# Sign reversal of the effect of clustering under redundancy

## Premises and conventions

A memory macro carries $R$ spare elements, with $R=0,1,2,\dots$ The number of faults in it is the random variable $N$. The derivation rests on three premises.

1. **Repair.** Each fault uses up one spare, every fault can be repaired by any spare that is still free, and the spares themselves are free of faults. The macro is therefore good if and only if $N\le R$.
2. **Faults at a given rate.** Each macro has a fault rate $\Lambda$, the mean fault number under its local conditions. Given $\Lambda=\lambda$, $N$ has the Poisson distribution with mean $\lambda$.
3. **Clustering.** Across the population of macros, $\Lambda$ has a gamma distribution with mean $L>0$ and shape $a>0$, whose density is
$$
p(\lambda)=\frac{1}{\Gamma(a)}\left(\frac{a}{L}\right)^{a}\lambda^{a-1}e^{-a\lambda/L},\qquad \lambda>0 .
$$

The variance of $\Lambda$ is $L^2/a$. By the law of total variance,
$$
\operatorname{Var}N=E[\Lambda]+\operatorname{Var}\Lambda=L+\frac{L^2}{a},
$$
so the second term is the excess over a Poisson distribution of the same mean. Weak clustering means large $a$. The comparison below holds $L$ and $R$ fixed and changes $a$ alone.

Define the yield at a given rate,
$$
f_R(\lambda)=P(N\le R\mid\Lambda=\lambda)=e^{-\lambda}\sum_{n=0}^{R}\frac{\lambda^n}{n!}.
$$
The Poisson yield is $Y_0=f_R(L)$. The yield with clustering is $Y=E[f_R(\Lambda)]$. The quantity sought is $\Delta=Y-Y_0$: clustering helps if $\Delta>0$ and hurts if $\Delta<0$.

## Curvature of the repairable yield

Differentiating the sum term by term gives
$$
f_R'(\lambda)=e^{-\lambda}\left[\sum_{n=1}^{R}\frac{\lambda^{n-1}}{(n-1)!}-\sum_{n=0}^{R}\frac{\lambda^n}{n!}\right].
$$
The first sum, after the shift $n\to n+1$, runs from $n=0$ to $R-1$ with terms $\lambda^n/n!$. It cancels all of the second sum except the term $n=R$:
$$
f_R'(\lambda)=-\frac{\lambda^R e^{-\lambda}}{R!}.
$$
A second differentiation gives, for $\lambda>0$,
$$
f_R''(\lambda)=-\frac{R\lambda^{R-1}-\lambda^R}{R!}\,e^{-\lambda}
=\frac{\lambda^{R-1}e^{-\lambda}}{R!}\,(\lambda-R).
$$

For $R\ge1$ the yield is thus concave in the rate for $0<\lambda<R$ and convex for $\lambda>R$. For $R=0$ it is convex for all $\lambda>0$. A spread of the rate about its mean lowers the average of a concave function and raises that of a convex one. The sign reversal comes from this change of curvature at $\lambda=R$, and the next two sections turn it into an expansion.

## Central moments of the rate

For $t<a/L$, the gamma integral gives $E[e^{t\Lambda}]=(1-Lt/a)^{-a}$. For $|t|<a/L$ its logarithm has the series
$$
-a\ln\left(1-\frac{Lt}{a}\right)=\sum_{n=1}^{\infty}\frac{L^n}{n\,a^{n-1}}\,t^n .
$$
The cumulant $\kappa_n$ is $n!$ times the coefficient of $t^n$, so
$$
\kappa_n=\frac{(n-1)!\,L^n}{a^{n-1}} .
$$
Let $\mu_k=E[(\Lambda-L)^k]$. Since $\kappa_1=L$, the generating function of the central moments is
$$
E\!\left[e^{t(\Lambda-L)}\right]=\exp\left(\frac{\kappa_2t^2}{2!}+\frac{\kappa_3t^3}{3!}+\frac{\kappa_4t^4}{4!}+\cdots\right).
$$
Comparing powers of $t$ gives $\mu_1=0$ and
$$
\mu_2=\kappa_2=\frac{L^2}{a},\qquad
\mu_3=\kappa_3=\frac{2L^3}{a^2},\qquad
\mu_4=\kappa_4+3\kappa_2^2=\frac{3L^4}{a^2}+\frac{6L^4}{a^3},
$$
$$
\mu_5=\kappa_5+10\kappa_2\kappa_3=O(a^{-3}),\qquad
\mu_6=\kappa_6+15\kappa_2\kappa_4+10\kappa_3^2+15\kappa_2^3=O(a^{-3}).
$$
The orders of $\mu_5$ and $\mu_6$ follow from $\kappa_n\propto a^{-(n-1)}$: the product $\kappa_2\kappa_3$ and the cube $\kappa_2^3$ are both of order $a^{-3}$, and the other terms are of higher order.

## Expansion of the yield

The sixth derivative of $f_R$ is a polynomial times $e^{-\lambda}$. It is continuous on $\lambda\ge0$ and tends to zero as $\lambda\to\infty$, so its magnitude is bounded there by some constant $M$. Taylor's theorem about $L$ then gives
$$
f_R(\Lambda)=\sum_{k=0}^{5}\frac{f_R^{(k)}(L)}{k!}(\Lambda-L)^k+\rho,
\qquad |\rho|\le\frac{M}{6!}(\Lambda-L)^6 .
$$
On averaging, the term $k=0$ gives $Y_0$ and the term $k=1$ vanishes. The term $k=5$ and the remainder are of order $a^{-3}$. The terms $k=2,3,4$ leave
$$
\Delta=\frac{A(L)}{a}+\frac{B(L)}{a^2}+O(a^{-3}),
$$
with
$$
A(L)=\frac{L^2}{2}f_R''(L),\qquad
B(L)=\frac{L^3}{3}f_R'''(L)+\frac{L^4}{8}f_R''''(L).
$$
The factors in $B$ are $2/3!=1/3$ from $\mu_3$ and $3/4!=1/8$ from $\mu_4$.

Inserting the curvature into $A$ gives the first-order result:
$$
\boxed{\;\Delta=\frac{L^{R+1}e^{-L}}{2a\,R!}\,(L-R)+O(a^{-2})\;}
$$

The prefactor is positive. Hence for fixed $L\ne R$ there is a value of $a$ beyond which $\Delta$ has the sign of $L-R$. Weak clustering helps if the mean fault number exceeds the number of spares, and hurts if it is smaller.

The condition of weak clustering is needed for the second half of this statement. The probability of no fault is
$$
P(N=0)=E[e^{-\Lambda}]=\left(1+\frac{L}{a}\right)^{-a}=\exp\left[-a\ln\left(1+\frac{L}{a}\right)\right].
$$
As $a\to0$ at fixed $L$, the exponent tends to zero and $P(N=0)\to1$. Since $Y\ge P(N=0)$, the yield also tends to 1, which exceeds $Y_0$. Sufficiently strong clustering therefore helps even if $L<R$.

## The crossover itself

At $L=R\ge1$ the first-order term vanishes, and the sign of $\Delta$ at large $a$ is that of $B(R)$, provided $B(R)\neq0$. Write
$$
f_R''(\lambda)=g(\lambda)(\lambda-R),\qquad g(\lambda)=\frac{\lambda^{R-1}e^{-\lambda}}{R!}.
$$
The product rule gives
$$
f_R'''=g+g'(\lambda-R),\qquad f_R''''=2g'+g''(\lambda-R).
$$
The logarithmic derivative of $g$ is $g'/g=(R-1)/\lambda-1$, which equals $-1/R$ at $\lambda=R$. Therefore
$$
f_R'''(R)=g(R),\qquad f_R''''(R)=-\frac{2g(R)}{R},
$$
and
$$
B(R)=\frac{R^3g(R)}{3}-\frac{R^3g(R)}{4}=\frac{R^3g(R)}{12}.
$$
With $g(R)=R^{R-1}e^{-R}/R!$, the change at the crossover is
$$
\Delta\big|_{L=R}=\frac{R^{R+2}e^{-R}}{12\,R!\,a^2}+O(a^{-3}).
$$
It is positive at leading order. Weak clustering thus helps slightly at $L=R$, and the point where $\Delta$ changes sign must lie below $R$.

## Closed form and shift of the crossover

The position of that point follows from a closed form of the yield. Averaging the Poisson probability over the gamma density gives
$$
P(N=n)=\frac{(a/L)^a}{n!\,\Gamma(a)}\int_0^\infty\lambda^{a+n-1}e^{-(1+a/L)\lambda}\,d\lambda
=\frac{\Gamma(a+n)}{n!\,\Gamma(a)}\,\frac{(a/L)^a}{(1+a/L)^{a+n}} .
$$
Taking $a/L$ out of the denominator turns this into
$$
P(N=n)=\frac{\Gamma(a+n)}{n!\,\Gamma(a)}\left(\frac{L}{a}\right)^n\left(1+\frac{L}{a}\right)^{-a-n}.
$$
Set $x=1/a$ and use $\Gamma(a+n)/[\Gamma(a)a^n]=\prod_{j=0}^{n-1}(1+jx)$, where the empty product is 1. Then
$$
Y=e^{-\ln(1+Lx)/x}\sum_{n=0}^{R}\frac{1}{n!}\left(\frac{L}{1+Lx}\right)^n\prod_{j=0}^{n-1}(1+jx).
$$
The exponent has the convergent series $-L+L^2x/2-\cdots$ for $|Lx|<1$. So $Y$ extends to an analytic function of $L$ and $x$ near $L=R$, $x=0$, and it equals $Y_0$ at $x=0$. The quotient $F(L,x)=\Delta/x$ is then analytic there too, and the expansion found above identifies
$$
F(L,0)=A(L),\qquad \frac{\partial F}{\partial x}(L,0)=B(L).
$$

For $R\ge1$, $A(R)=0$. Because $f_R''(R)=0$,
$$
A'(R)=\frac{R^2}{2}f_R'''(R)=\frac{R^2g(R)}{2}\ne0 .
$$
The implicit function theorem gives one zero $L_*(x)$ of $F$ near $L=R$ for small $x$, with slope
$$
\frac{dL_*}{dx}\bigg|_{x=0}=-\frac{B(R)}{A'(R)}=-\frac{R}{6}.
$$
The crossover therefore lies at
$$
L_*=R\left(1-\frac{1}{6a}\right)+O(a^{-2}).
$$

## One spare and one mean fault

For $L=R=1$ the sign can be settled at every finite $a$, without an expansion. The closed form becomes
$$
Y=(1+x)^{-1/x}\left(1+\frac{1}{1+x}\right)=(1+x)^{-1/x}\,\frac{2+x}{1+x},
\qquad Y_0=\frac{2}{e}.
$$
Take the logarithm of the ratio and multiply it by $x$:
$$
h(x)=x\ln\frac{Y}{Y_0}=x+x\ln\left(1+\frac{x}{2}\right)-(1+x)\ln(1+x).
$$
Its derivatives are
$$
h'(x)=\ln\left(1+\frac{x}{2}\right)+\frac{x}{2+x}-\ln(1+x),
$$
$$
h''(x)=\frac{1}{2+x}+\frac{2}{(2+x)^2}-\frac{1}{1+x}=\frac{x}{(1+x)(2+x)^2}.
$$
Both $h(0)$ and $h'(0)$ vanish, while $h''(x)>0$ for $x>0$. Two integrations from zero give $h(x)>0$, hence $Y>Y_0$ for every finite $a>0$. At the nominal crossover of a macro with one spare, gamma clustering of any strength raises the yield.

The same function confirms the second-order coefficient. For small $x$, $h''(x)=x/4+O(x^2)$, so $h(x)=x^3/24+O(x^4)$ and
$$
\ln\frac{Y}{Y_0}=\frac{1}{24a^2}+O(a^{-3}).
$$
Multiplication by $Y_0=2/e$ gives
$$
\Delta=\frac{1}{12\,e\,a^2}+O(a^{-3}),
$$
in agreement with the general result at $R=1$.

## Numerical illustration: an SRAM macro at the crossover

Consider a model SRAM macro with mean fault number $L=$ 1, one spare, and an assumed gamma shape $a=$ 10. The Poisson yield is $2/e$, and the clustered yield follows from the closed form. The rows for no spare and for two spares use the same $L$ and $a$ and show the reversal on either side of the crossover.

| Spares $R$ | Poisson yield $Y_0$ | Clustered yield $Y$ | Change $\Delta$ | First-order term $A/a$ |
|---|---|---|---|---|
| 0 | 0.36788 | 0.38554 | 0.0177 | 0.0184 |
| 1 | 0.73576 | 0.73604 | 2.78 × 10⁻⁴ | 0 |
| 2 | 0.91970 | 0.91128 | −0.00841 | −0.00920 |

Clustering raises the yield without a spare and lowers it with two. With one spare the first-order term is zero, and the remaining change is positive. The second-order term $1/(12ea^2)$ gives 3.07 × 10⁻⁴ for it, against 2.78 × 10⁻⁴ from the closed form.

For one spare and this shape, solving $Y=Y_0$ near $L=1$ puts the crossover at $L_*=$ 0.9837, while the formula $1-1/(6a)$ gives 0.9833. The macro at $L=1$ lies just above this point, on the side where clustering helps.

With one or two spares, the change in yield $\Delta$ is negative at small mean fault number and turns positive close to $L=R$, whereas without a spare it is positive for every $L>0$ shown. The curves give $\Delta$ from the closed form as a function of $L$, with the shape held at $a=$ 10.

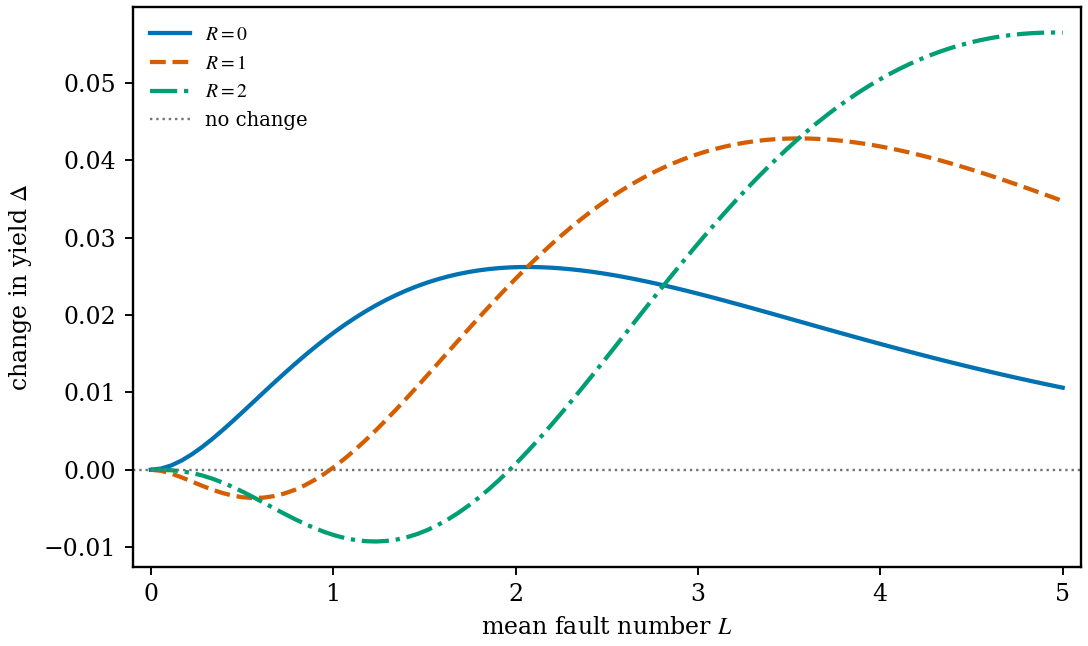

